Critically damped flash-lamp discharge: the design rule and its smallest model

Statement

A capacitor C, charged to V₀, discharges through an inductor L and a flash lamp with the voltage law V = K₀√I. Define

Z₀ = √(L/C), T = √(LC), E = ½CV₀², a = K₀/√(V₀Z₀).

In the scaled time t/T and the scaled current I Z₀/V₀, the pulse depends on a alone. Prescribing E, T and a fixes the circuit:

C³ = 2E a⁴T²/K₀⁴, L = T²/C, V₀ = √(2E/C).

Critical damping is the border between discharges that reverse the capacitor voltage and discharges that do not. For the square-root lamp it lies at a_c = 0.837. The smallest model below, with one sine arch as its current, has the closed-form value

a_m = √2 Γ(7/4)/[√π Γ(5/4)] = 0.809.

Both values round to 0.8.

Premises and conventions

L, C and K₀ are constant, the lamp is the sole dissipative element, and conduction starts at t = 0 with I = 0. Current is positive when it discharges the capacitor. The pulse is followed up to the first return of the current to zero, if there is one. Write τ = t/T, i = I Z₀/V₀, and u for the capacitor voltage divided by V₀. A prime on u, i or r means d/dτ.

The smallest model

Replace the lamp voltage during the pulse by a constant V_m. Choose V_m so that, for the model's own current, it absorbs the same energy as the square-root law:

V_m ∫I dt = K₀ ∫I^(3/2) dt.

With d = V_m/V₀, the solution is

i = (1 − d) sin τ, u = d + (1 − d) cos τ, 0 ≤ τ ≤ π,
d = ½[√(b² + 4b) − b], b = (ga)²,
g = √π Γ(5/4)/[2Γ(7/4)] = 0.874.

At τ = π the capacitor retains the signed voltage (2d − 1)V₀, and the lamp has received the fraction 4d(1 − d) of E. Critical damping means d = ½, hence b = ½ and a_m = 1/(√2 g).

Model values:

a = a_m/2: d = 0.297, final u = −0.407, delivered fraction 0.834
a = a_m: d = 1/2, final u = 0, delivered fraction 1
a = √2 a_m: d = 0.618, final u = 0.236, delivered fraction 0.944
a = 2a_m: d = 0.732, final u = 0.464, delivered fraction 0.785

At fixed L, C and K₀, a is proportional to V₀^(−1/2). The third line therefore describes the critical circuit of the second line charged to half its design voltage, and the fourth line the same circuit at a quarter of it.

Worked design

The lamp is 400 mm long with a bore of 10 mm. Centred over a wafer of 300 mm diameter, it extends 50 mm beyond each edge. Its column is modelled by an electric field proportional to the square root of the current density, with an assumed field of 40 V/cm at an assumed current density of 1200 A/cm². For length ℓ and bore D this gives

K₀ = F₀ℓ/√(πD²j₀/4) = 52.1 V A^(−1/2),

where F₀ and j₀ are the assumed field and current density. The numbers of this design belong to that model lamp.

The prescribed values are E = 4000 J and T = 1 ms. The rule then gives:

With a = a_m: C = 774 µF, L = 1.29 mH, V₀ = 3210 V.
With a = a_c: C = 811 µF, L = 1.23 mH, V₀ = 3140 V.

In the first design Z₀ = 1.29 Ω. The model current peaks at V₀/(2Z₀) = 1240 A and lasts πT = 3.14 ms.

Proof of the scaling and of the rule

Kirchhoff's voltage law and charge conservation read

L dI/dt + K₀√I = V₀u, C V₀ du/dt = −I.

Insert I = (V₀/Z₀)i and t = Tτ. Since L/T = Z₀ and T/C = Z₀, division by V₀ in the first equation and by CV₀/T in the second gives

i′ = u − a√i, u′ = −i, u(0) = 1, i(0) = 0.

The lamp term has the coefficient K₀√(V₀/Z₀)/V₀ = K₀/√(V₀Z₀) = a. No other parameter remains, which proves the statement about the pulse shape.

For the rule, use V₀² = 2E/C and Z₀² = L/C = T²/C². Then

a⁴ = K₀⁴/(V₀²Z₀²) = K₀⁴C³/(2E T²),

and solving for C³ gives the result.

At fixed K₀, T and a, both C and V₀ grow as E^(1/3), while L falls as E^(−1/3). Eight times the energy therefore needs twice the capacitance, twice the voltage and half the inductance. The scaled pulse is unchanged.

Proof of the model solution

With a constant lamp voltage the scaled equations are i′ = u − d and u′ = −i. Hence u − d oscillates with unit angular frequency. The initial values give the sine arch and the cosine stated above, and the current returns to zero at τ = π.

The energy condition becomes

d(1 − d)∫sin τ dτ = a(1 − d)^(3/2)∫sin^(3/2) τ dτ,

with both integrals from 0 to π. The first integral is 2 and the second is √π Γ(5/4)/Γ(7/4) = 2g. Therefore

d = ga√(1 − d), or d² + bd − b = 0.

The positive root is the stated one, and it lies between 0 and 1. Because b = d²/(1 − d) increases with d, d increases with a. The final voltage is thus negative for a < a_m, zero at a_m and positive for a > a_m. The delivered fraction is 1 − (2d − 1)² = 4d(1 − d).

The positive root d gives the model's final capacitor voltage 2d − 1, in units of V₀, and its delivered fraction 4d(1 − d), both plotted against a, the only parameter. The final voltage rises through zero at a_m = 0.809, exactly where the delivered fraction peaks at 1. On either side of a_m the delivered fraction falls, with a negative voltage left on the capacitor at smaller a and a positive one at larger a.

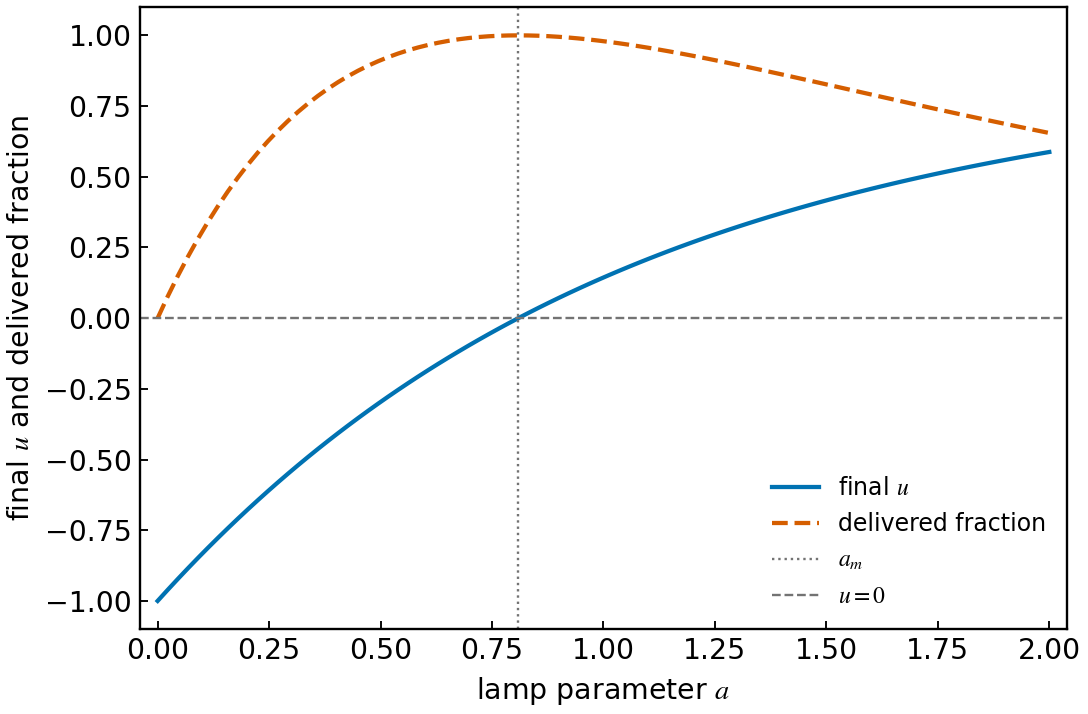

The model has no parameter besides a, so it obeys the same scaling and the same equation for C³ as the full circuit.

The critical number of the square-root law

Use polar coordinates u = r cos φ and i = r sin φ. The scaled equations become

r′ = −a√r sin^(3/2)φ,
φ′ = 1 − a cos φ √(sin φ)/√r.

Put p = √r/a and c = cos φ √(sin φ). Division of the two equations removes the time and also a:

dp/dφ = −½ sin^(3/2)φ/(1 − c/p), p(0) = 1/a.

The empty circuit, u = i = 0, has p = 0. Let δ = π/2 − φ and seek a curve that reaches p = 0 at δ = 0 with p ≈ mδ and m > 0. The leading order requires m = ½m/(m − 1), so m = 3/2. The next order gives

p = (3/2)δ − (19/40)δ³ + O(δ⁵).

This curve starts above c, because c ≈ δ. Followed towards φ = 0 it stays above c: if p approached c from above, dp/dδ would grow without bound while the slope of c stays finite at φ > 0. Its value at φ = 0 defines a_c = 1/p(0).

That this is the border follows by comparing curves.

1. Smaller a. A discharge with a < a_c starts above the critical curve. For two solutions p₁ > p₂ > c,

d(p₁ − p₂)/dφ = ½ sin^(3/2)φ · c(p₁ − p₂)/[(p₁ − c)(p₂ − c)] ≥ 0.

The gap does not close, so the discharge reaches φ = π/2 with p > 0. There u = 0 and i > 0, and the continuing current drives u negative.

2. Larger a. A discharge with a > a_c starts inside the region bounded by the critical curve and the u axis. Solution curves do not cross at i > 0, and on the axis with u > 0 the current increases because i′ = u. The discharge stays in the region, and u never becomes negative.

On the critical curve u/√i tends to zero at the end, so d√i/dτ = (u − a√i)/(2√i) tends to −a/2. The current therefore reaches zero in a finite time, together with the capacitor voltage.

For the number, start from the two-term series at δ = π/10 and integrate to φ = 0 by the classical fourth-order Runge–Kutta method. Equal steps are taken in ψ, where φ = (π/2) sin²ψ. Sixteen steps give a_c = 0.8371, and eight steps give 0.8370.

Comparison of the model with the full circuit

At critical damping, both circuits transfer the whole charge CV₀ and the whole energy ½CV₀² to the lamp. The charge-averaged lamp voltage is their quotient, V₀/2, in both. The model keeps this average and replaces the voltage at each instant by it.

The ratio a_m/a_c is 0.966. Since C is proportional to a^(4/3) at fixed E, T and K₀, the model's capacitance is 0.956 times that of the full critical design. This is the ratio of the two capacitances in the worked design.

Above critical damping the two circuits end differently. The model current stops at τ = π with a positive voltage on the capacitor. Under the square-root law, i stays positive while u is positive, and the sole rest point is u = i = 0, so the capacitor drains completely. The residual voltages listed for a > a_m are therefore properties of the constant-voltage model.